# Crack length under a template lifted at its edge

**Result.** A flexible template of thickness $t$ and plane-strain modulus $E'$ adheres to a rigid wafer with separation energy $\Gamma$ per unit area. One straight edge is raised by $\delta$ and held there. A crack that starts at this edge, shorter than $a$, grows until its length is

$$a=\left(\frac{3E't^3\delta^2}{8\,\Gamma}\right)^{1/4}.$$

**Premises.**

1. The template is a homogeneous, isotropic, linearly elastic plate with Young modulus $E$ and Poisson ratio $\nu$. It bends with small slopes. Normals to its midplane stay straight and normal, so transverse shear strain is set to zero, and the midplane is not stretched.
2. The template is wide along the lifted edge and has no strain in that direction. The crack front is straight and parallel to the edge.
3. The wafer is rigid, and the template is clamped where it still adheres. At the crack front both deflection and slope are zero.
4. The edge is moved by a force normal to the wafer and carries no applied moment. Weight is left out.
5. Each newly separated unit of area consumes the constant energy $\Gamma$. Separated surfaces do not rejoin and exert no force on each other.
6. The lift is raised slowly, so kinetic energy is set to zero. The adhering region is longer than the crack growth considered.

**Conventions.** The coordinate $x$ runs from the crack front, $x=0$, to the lifted edge, $x=\ell$. Here $\ell$ is any crack length, and $a$ is the length at which growth stops. The deflection $w(x)$ is positive away from the wafer, and $z$ is measured in the same direction from the midplane. Forces, moments and energies are taken per unit width along the edge. A prime on $w$ means $d/dx$; the prime on $E'$ is part of its name.

The result is proved in Problems 1 to 4. Problem 5 treats a fixed force, and Problem 6 the force and work during a slow lift. Problem 7 applies the result to a template of 1 mm thickness lifted by 20 µm.

## Problem 1. Bending stiffness in plane strain

Show that the bending moment and the elastic energy per unit area are

$$M=D\,w'',\qquad u=\tfrac12 D\,(w'')^2,\qquad D=\frac{E't^3}{12},\qquad E'=\frac{E}{1-\nu^2}.$$

**Solution.** Let $y$ run along the edge. The faces of the thin plate are free of normal load, and the normal stress through the thickness is set to zero. Hooke's law then reads

$$\varepsilon_x=\frac{\sigma_x-\nu\sigma_y}{E},\qquad \varepsilon_y=\frac{\sigma_y-\nu\sigma_x}{E}.$$

Premise 2 sets $\varepsilon_y=0$, which gives $\sigma_y=\nu\sigma_x$. Inserting this in the first relation gives

$$\varepsilon_x=\frac{1-\nu^2}{E}\,\sigma_x,\qquad\text{so}\qquad \sigma_x=E'\varepsilon_x .$$

Straight normals turn with the midplane. A point at height $z$ is therefore displaced by $-z\,w'$ along $x$, and its strain is $\varepsilon_x=-z\,w''$. With the moment counted positive when it bends the free edge away from the wafer,

$$M=-\int_{-t/2}^{t/2}\sigma_x z\,dz=E'w''\int_{-t/2}^{t/2}z^2\,dz=\frac{E't^3}{12}\,w''.$$

The stress $\sigma_y$ does no work because $\varepsilon_y=0$. The energy per unit area is

$$u=\int_{-t/2}^{t/2}\tfrac12\sigma_x\varepsilon_x\,dz=\tfrac12E'(w'')^2\,\frac{t^3}{12}=\tfrac12D\,(w'')^2 .\qquad\blacksquare$$

## Problem 2. Shape and force at a given crack length

The crack length is $\ell$ and the edge is raised by $\delta$. Show that the edge force $P$ and the deflection are

$$P=\frac{3D\delta}{\ell^3},\qquad w(x)=\frac{\delta}{2\ell^3}\left(3\ell x^2-x^3\right).$$

**Solution.** Cut the template at $x$ and consider the part between the cut and the edge. The edge force acts at distance $\ell-x$ from the cut, and no moment is applied at the edge. Balance of moments with Problem 1 gives

$$D\,w''=P(\ell-x).$$

Integrate once and use $w'(0)=0$:

$$D\,w'=P\left(\ell x-\tfrac12x^2\right).$$

Integrate again and use $w(0)=0$:

$$w=\frac{P}{6D}\left(3\ell x^2-x^3\right).$$

At the edge $w(\ell)=P\ell^3/(3D)$. Setting this equal to $\delta$ gives the stated force, and putting that force back gives the stated shape. $\blacksquare$

Two consequences are used below. The curvature at the crack front is $w''(0)=3\delta/\ell^2$, and the slope at the lifted edge is $w'(\ell)=3\delta/(2\ell)$.

## Problem 3. Elastic energy of the lifted part

Show that the energy stored per unit width is

$$U(\ell)=\frac{3D\delta^2}{2\ell^3}=\frac{E't^3\delta^2}{8\ell^3}.$$

**Solution.** The clamped part is not bent and stores no energy. For the free part, Problem 2 gives $w''=3\delta(\ell-x)/\ell^3$. Then

$$U=\int_0^\ell\tfrac12D\,(w'')^2dx=\frac{9D\delta^2}{2\ell^6}\int_0^\ell(\ell-x)^2dx=\frac{9D\delta^2}{2\ell^6}\,\frac{\ell^3}{3}=\frac{3D\delta^2}{2\ell^3}.$$

Inserting $D=E't^3/12$ gives the second form. The work of a force that rises in proportion to the lift is $\tfrac12P\delta$, and with $P=3D\delta/\ell^3$ it has the same value. $\blacksquare$

At fixed lift the stored energy falls as the crack grows, because the same edge displacement is spread over a longer free part.

## Problem 4. The crack length at fixed lift

Show that the energy released per unit of new crack area at fixed $\delta$ is

$$G(\ell)=\frac{9D\delta^2}{2\ell^4}=\frac{3E't^3\delta^2}{8\ell^4},$$

and that a crack shorter than $a$ grows to $a$ and stops there.

**Solution.** The edge does not move while the crack advances, so the edge force does no work. The energy released by the advance comes from the template alone:

$$G=-\left(\frac{\partial U}{\partial\ell}\right)_\delta=\frac{9D\delta^2}{2\ell^4}.$$

With $D=E't^3/12$ the prefactor becomes $9/(2\cdot12)=3/8$, which is the second form.

The sum of stored energy and separation energy is

$$\Pi(\ell)=U(\ell)+\Gamma\ell,\qquad \frac{d\Pi}{d\ell}=\Gamma-G(\ell).$$

Growth lowers $\Pi$ when $G>\Gamma$. The condition $G(a)=\Gamma$ gives

$$a^4=\frac{9D\delta^2}{2\Gamma}=\frac{3E't^3\delta^2}{8\Gamma},$$

and its positive fourth root is the result stated at the top. With this length, $G(\ell)=\Gamma(a/\ell)^4$. A shorter crack has $G>\Gamma$ and grows. Beyond $a$ the released energy is less than the energy consumed, so growth stops. The second derivative

$$\frac{d^2\Pi}{d\ell^2}=\frac{18D\delta^2}{\ell^5}>0$$

confirms that $a$ is a minimum of $\Pi$. $\blacksquare$

At this minimum $U(a)=\Gamma a/3$. A starter crack of length $\ell_0$ remains at rest until $G(\ell_0)=\Gamma$, which fixes the lift at which growth begins:

$$\delta_0=\ell_0^2\sqrt{\frac{2\Gamma}{9D}}.$$

## Problem 5. The same template pulled by a fixed force

Replace the fixed lift by a fixed edge force $P$. Show that the energy release rate becomes

$$G=\frac{P^2\ell^2}{2D},$$

and that the crack length with $G=\Gamma$ is now unstable.

**Solution.** The edge moves while the crack grows, so the potential energy $-P\delta$ of the load must be included. From Problem 2, $\delta=P\ell^3/(3D)$, and from Problem 3, $U=\tfrac12P\delta$. Therefore

$$\Pi_P(\ell)=U-P\delta+\Gamma\ell=-\frac{P^2\ell^3}{6D}+\Gamma\ell.$$

Its derivative is

$$\frac{d\Pi_P}{d\ell}=\Gamma-\frac{P^2\ell^2}{2D}.$$

The subtracted term is $G$. Substituting $P=3D\delta/\ell^3$ turns it into $9D\delta^2/(2\ell^4)$, in agreement with Problem 4. The value of $G$ at a given state is thus the same for both ways of loading, but its change during growth differs.

The condition $G=\Gamma$ gives $\ell=\sqrt{2D\Gamma}/P$. The second derivative is

$$\frac{d^2\Pi_P}{d\ell^2}=-\frac{P^2\ell}{D}<0,$$

so this length is a maximum of $\Pi_P$. A small advance raises $G$ above $\Gamma$, and every further advance raises it more. The crack then runs on through the adhering region. A fixed lift stops the crack at a definite length; a fixed force does not. $\blacksquare$

## Problem 6. Force and work during a slow lift

The lift rises slowly from $\delta_0$ to $\delta$, and the crack grows from $\ell_0$ to $a$. Show that during growth

$$P=\frac{\sqrt{2D\Gamma}}{\ell},\qquad W=\int_{\delta_0}^{\delta}P\,d\delta_1=\frac43\,\Gamma\,(a-\ell_0),$$

where $\delta_1$ is the momentary lift.

**Solution.** At each moment of growth the crack has the length for which $G=\Gamma$. The form of $G$ in Problem 5 then gives $P\ell=\sqrt{2D\Gamma}$, which is the stated force. Problem 4 gives the lift that belongs to the momentary length:

$$\delta_1=\ell^2\sqrt{\frac{2\Gamma}{9D}},\qquad d\delta_1=2\ell\sqrt{\frac{2\Gamma}{9D}}\;d\ell.$$

Multiplying by the force removes both $\ell$ and $D$:

$$P\,d\delta_1=2\sqrt{2D\Gamma}\,\sqrt{\frac{2\Gamma}{9D}}\;d\ell=\frac43\,\Gamma\,d\ell.$$

Integration from $\ell_0$ to $a$ gives $W$. $\blacksquare$

The energy balance closes. Separation consumes $\Gamma(a-\ell_0)$. Since $U=\Gamma\ell/3$ during growth, the stored energy rises by $\Gamma(a-\ell_0)/3$. Three quarters of the work done during growth therefore separates the surfaces, and one quarter is stored in the template.

Two further consequences follow. Because $\ell$ grows as $\sqrt{\delta_1}$, the force falls as $1/\sqrt{\delta_1}$. The moment at the crack front, $P\ell=\sqrt{2D\Gamma}$, stays constant, so the largest bending strain also stays constant:

$$\varepsilon_{\max}=\frac t2\,w''(0)=\frac t2\sqrt{\frac{2\Gamma}{D}}.$$

It is tensile on the face toward the wafer.

## Problem 7. A template of 1 mm lifted by 20 µm

A model template stands for a fused silica plate of thickness $t=$ 1 mm. Its assumed Young modulus is 70 GPa and its assumed Poisson ratio is 0.2. The assumed separation energy is $\Gamma=$ 0.1 J/m², and the assumed starter crack has length $\ell_0=$ 10 mm. The edge is raised slowly to $\delta=$ 20 µm.

Find (a) the final crack length, (b) the lift at which growth begins, (c) the edge force at the beginning and end of growth, (d) the work done during growth, and (e) the change of crack length when $\Gamma$ is four times smaller or larger.

**Solution.**

**(a) Crack length.** Problem 1 gives $E'=$ 72.9 GPa and $D=$ 6.08 N m. The result of Problem 4 then gives

$$a=\left(\frac{3E't^3\delta^2}{8\Gamma}\right)^{1/4},$$

which is **18.2 mm**. This exceeds the starter length, so the crack does grow to $a$.

The minimum of $\Pi(\ell)=U(\ell)+\Gamma\ell$, which fixes the crack length in Problem 4, is plotted for this template with the lift held at $\delta=$ 20 µm, $t=$ 1 mm, $E'=$ 72.9 GPa and $\Gamma=$ 0.1 J/m². The stored energy falls with $\ell$ while the separation energy rises, and their sum is lowest at $a$. From the starter length at the left edge of the plot, growth lowers the sum until the crack reaches $a$; any further growth would raise it.

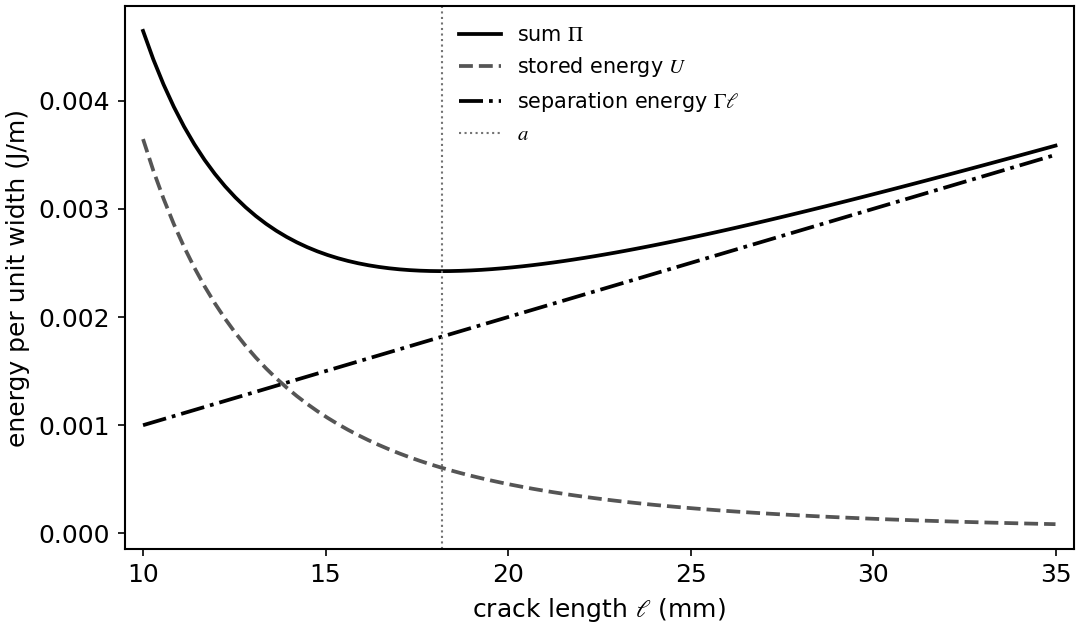

The geometry can be compared with the premises. The ratio $t/a$ is 0.0550, less than one tenth. The slope at the edge, $3\delta/(2a)$, is 0.00165, less than one hundredth. The largest bending strain is 9.07 × 10⁻⁵.

**(b) Onset.** Growth begins at

$$\delta_0=\ell_0^2\sqrt{\frac{2\Gamma}{9D}},$$

which is 6.05 µm. Below this lift the template bends over the starter crack without separating further.

**(c) Force.** From $P=\sqrt{2D\Gamma}/\ell$, the force per unit width is 110 N/m when growth begins and 60.6 N/m when the final lift is reached. The force falls although the edge rises, because the lever arm from the crack front to the edge becomes longer.

**(d) Work.** The work during growth, $\tfrac43\Gamma(a-\ell_0)$, is 0.00109 J per metre of edge. Of this, 8.19 × 10⁻⁴ J/m separates the surfaces, and 2.73 × 10⁻⁴ J/m is added to the bending energy.

**(e) Separation energy.** Since $a\propto\Gamma^{-1/4}$, a fourfold change of $\Gamma$ changes $a$ by a factor $\sqrt2$. With all other inputs kept:

| $\Gamma$ (J/m²) | $a$ (mm) |
|---|---|
| 0.0250 | 25.7 |
| 0.1 | 18.2 |
| 0.400 | 12.9 |

All three lengths exceed $\ell_0$, so the growth condition is met in each row. The lengths, forces and energies are those of the model template with its assumed elastic constants and separation energy. $\blacksquare$